\section*{How long should a lossy amorphous silicon wire be for four-wave mixing?}

My amorphous silicon wire has a linear loss of 3~dB/cm. I launch a pump of 20~mW and a signal of 0.1~mW and want the most idler power at the output. A longer guide mixes more but also loses more. What length is best, how does it scale with loss and power, and what do I give up if the floor plan leaves room for 10~mm?

\subsection*{Answer}

Make it $L_*=\ln 3/a$, where $a$ is the power loss coefficient. Your loss gives $a=0.691$~cm$^{-1}$ and $L_*=15.9$~mm. A guide of 10~mm still gives 84.2\% of the largest idler power.

\subsubsection*{Model and dimensionless groups}

The premises are continuous waves in one mode, $2\omega_p=\omega_s+\omega_i$, linear phase matching $2\beta_p=\beta_s+\beta_i$, and no idler at the input. All three waves share the loss $a$ and one real nonlinear coefficient $\gamma$, so nonlinear absorption is left out.

Let $P$ and $P_s$ be the input pump and signal powers. The conversion $\eta=P_i(L)/P_s$ can depend on $\gamma,P,P_s,a,L$. Their dimensions are built from power and length, which leaves three groups:
\begin{equation}
u=aL,\qquad G=\frac{\gamma P}{a},\qquad s=\frac{P_s}{P}.
\end{equation}

Write each envelope as $A_j=\sqrt{P}\,e^{-az/2}b_j$, with $|A_j|^2$ the power and carrier $e^{i(\beta_jz-\omega_jt)}$. Replace $z$ by the accumulated nonlinear phase $q=G(1-e^{-az})$. With $N_j=|b_j|^2$ and a prime for $d/dq$, the loss drops out:
\begin{equation}
\begin{aligned}
b_p'&=i(N_p+2N_s+2N_i)b_p+2i\,b_sb_ib_p^*,\\
b_s'&=i(N_s+2N_p+2N_i)b_s+i\,b_p^2b_i^*,\\
b_i'&=i(N_i+2N_p+2N_s)b_i+i\,b_p^2b_s^*.
\end{aligned}
\end{equation}

For $s\to0$ the pump is $b_p=e^{iq}$. Setting $b_{s,i}=e^{iq}c_{s,i}$ gives
\begin{equation}
c_s'=i(c_s+c_i^*),\qquad (c_i^*)'=-i(c_s+c_i^*).
\end{equation}
The sum $c_s+c_i^*$ stays at its input value $\sqrt{s}$, so $c_i^*=-i\sqrt{s}\,q$ and $c_s=\sqrt{s}(1+iq)$. Restoring the loss,
\begin{equation}
\eta=e^{-aL}q(L)^2=G^2f(u),\qquad f(u)=e^{-u}(1-e^{-u})^2.
\end{equation}
This holds for any $G$ in the limit $s\to0$; $q$ need not be small.

\subsubsection*{Length: short, long and best}

Expanding $f$ at both ends gives
\begin{equation}
\eta=(\gamma PL)^2\left[1-2aL+O(a^2L^2)\right]\quad(aL\ll1),
\end{equation}
\begin{equation}
\eta=G^2e^{-aL}\left[1-2e^{-aL}+O(e^{-2aL})\right]\quad(aL\gg1).
\end{equation}
The two leading laws cross where $u^2=e^{-u}$, at $u=2W(1/2)=0.703$ with $W$ the Lambert function. For your loss that is 10.2~mm.

The maximum follows from
\begin{equation}
f'(u)=e^{-u}(1-e^{-u})(3e^{-u}-1),
\end{equation}
which changes from positive to negative at $u=\ln3$. Hence
\begin{equation}
L_*=\frac{\ln3}{a},\qquad \eta_*=\frac{4}{27}\left(\frac{\gamma P}{a}\right)^2.
\end{equation}
The best guide has a total linear loss of $10\log_{10}3=4.77$~dB, whatever $a$ is. Near it, with $v=a(L-L_*)$,
\begin{equation}
\frac{\eta}{\eta_*}=1-\frac34v^2+\frac12v^3+O(v^4).
\end{equation}
The cubic term makes a small excess of length cost less than an equal shortfall. The conversion is half its maximum at $u=\ln(3/2)$ and $u=-\ln(2/3-1/\sqrt3)$, or 5.87~mm and 35.0~mm here.

Values of $\eta/\eta_*$ at two test lengths:

\begin{center}
\begin{tabular}{lccc}
Length & Leading law & With correction & Full $f$\\
\hline
1~mm (short law) & 0.0322 & 0.0278 & 0.0281\\
40~mm (long law) & 0.426 & 0.372 & 0.374
\end{tabular}
\end{center}

\subsubsection*{Loss: free length or limited room}

If the length can follow the loss, $L_*\propto a^{-1}$ and $\eta_*\propto a^{-2}$: halving $a$ doubles the length and quadruples the conversion. If room stops at $L_{\max}$, the crossover is $a=\ln3/L_{\max}$. Below it $f$ is still rising at the end of the guide, so use all the room. Then $\eta$ tends to $(\gamma PL_{\max})^2(1-2aL_{\max})$ as $a\to0$, and lower loss brings a bounded gain.

For 10~mm the crossover is 4.77~dB/cm. Your wire lies below it, so fill the available length.

The conversion $\eta$, divided by its maximum at 3~dB/cm, is plotted against guide length for three losses, with $\gamma P$ held fixed and $s\to0$. Lower loss raises the maximum and moves it to a longer guide. At the marked length of 10~mm the curves for the two lower losses are still rising, while the one for the highest loss is already past its peak.

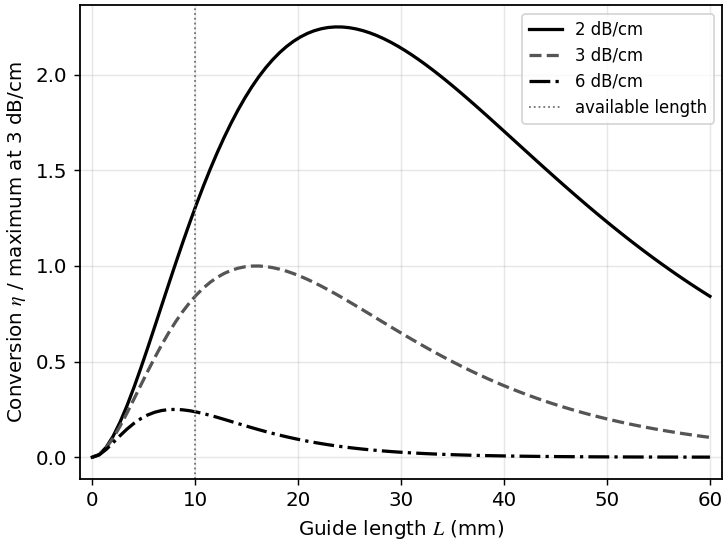

\subsubsection*{Pump power and nonlinearity}

These enter through $\gamma P$, and $\eta\propto(\gamma P)^2$ while $s\to0$. The ratio of idler to signal at the output has two regimes:
\begin{equation}
\frac{P_i(L)}{P_s(L)}=\frac{q^2}{1+q^2}=
\begin{cases}
q^2-q^4+\dots & (q\ll1),\\
1-q^{-2}+\dots & (q\gg1).
\end{cases}
\end{equation}
The crossover is $q=1$. At $L_*$, $q_*=2G/3$, so it lies at $P=3a/(2\gamma)$. The idler output equals the signal input at the higher power $P=3\sqrt3\,a/(2\gamma)$.

For numbers I use an assumed $\gamma=500$~W$^{-1}$m$^{-1}$; the following values belong to this model wire. Your pump gives $G=0.145$, $q_*=0.0965$ and $\eta_*=0.310\%$, which is 25.1~dB below the signal input. The two crossover powers are 207~mW and 359~mW.

\subsubsection*{Signal power: when the pump notices}

The three-wave equations conserve $N_p+2N_i=1$, $N_s-N_i=s$ and
\begin{equation}
H=\tfrac12\sum_jN_j^2+2(N_pN_s+N_pN_i+N_sN_i)+2\,\mathrm{Re}(b_p^{*2}b_sb_i),
\end{equation}
because $b_j'=i\,\partial H/\partial b_j^*$. Constancy of $H$ fixes the last term as $-[(2-s)N_i-3N_i^2]$. Since $N_i'=-2\,\mathrm{Im}(b_p^2b_s^*b_i^*)$, the squares of the real and imaginary parts add to
\begin{equation}
N_i'^2=4(1-2N_i)^2(s+N_i)N_i-\left[(2-s)N_i-3N_i^2\right]^2.
\end{equation}
Put $N_i=sw^2$ and keep first order in $s$:
\begin{equation}
w'^2=1-3sw^2-sw^4,\qquad w=q-s\left(\frac{q^3}{2}+\frac{q^5}{10}\right).
\end{equation}
The conversion and its best length become
\begin{equation}
\eta=e^{-aL}q^2\left[1-s\left(q^2+\frac{q^4}{5}\right)\right],
\end{equation}
\begin{equation}
aL_{\mathrm{opt}}=\ln3-\frac{2s}{3}\left(q_*^2+\frac{2q_*^4}{5}\right).
\end{equation}
The second line balances the slope of the correction against the curvature $-3/2$ of $\ln f$ at $\ln3$. In the model wire the shortening is 451~nm.

For large $q$ at small $s$, scale $w=s^{-1/4}v$ and $q=s^{-1/4}t$. The leading equation is $(dv/dt)^2=1-v^4$, so $v\le1$ and
\begin{equation}
\eta\le e^{-aL}\sqrt{P/P_s}
\end{equation}
to leading order in $s$. The undepleted law meets this ceiling at $q^4=P/P_s$. At $L_*$ that means
\begin{equation}
P=\left(\frac{3a}{2\gamma}\right)^{4/3}P_s^{-1/3},
\end{equation}
or 2.64~W for your signal and the assumed $\gamma$. Your pump is below this power, and $L_*=15.9$~mm stands as the design length.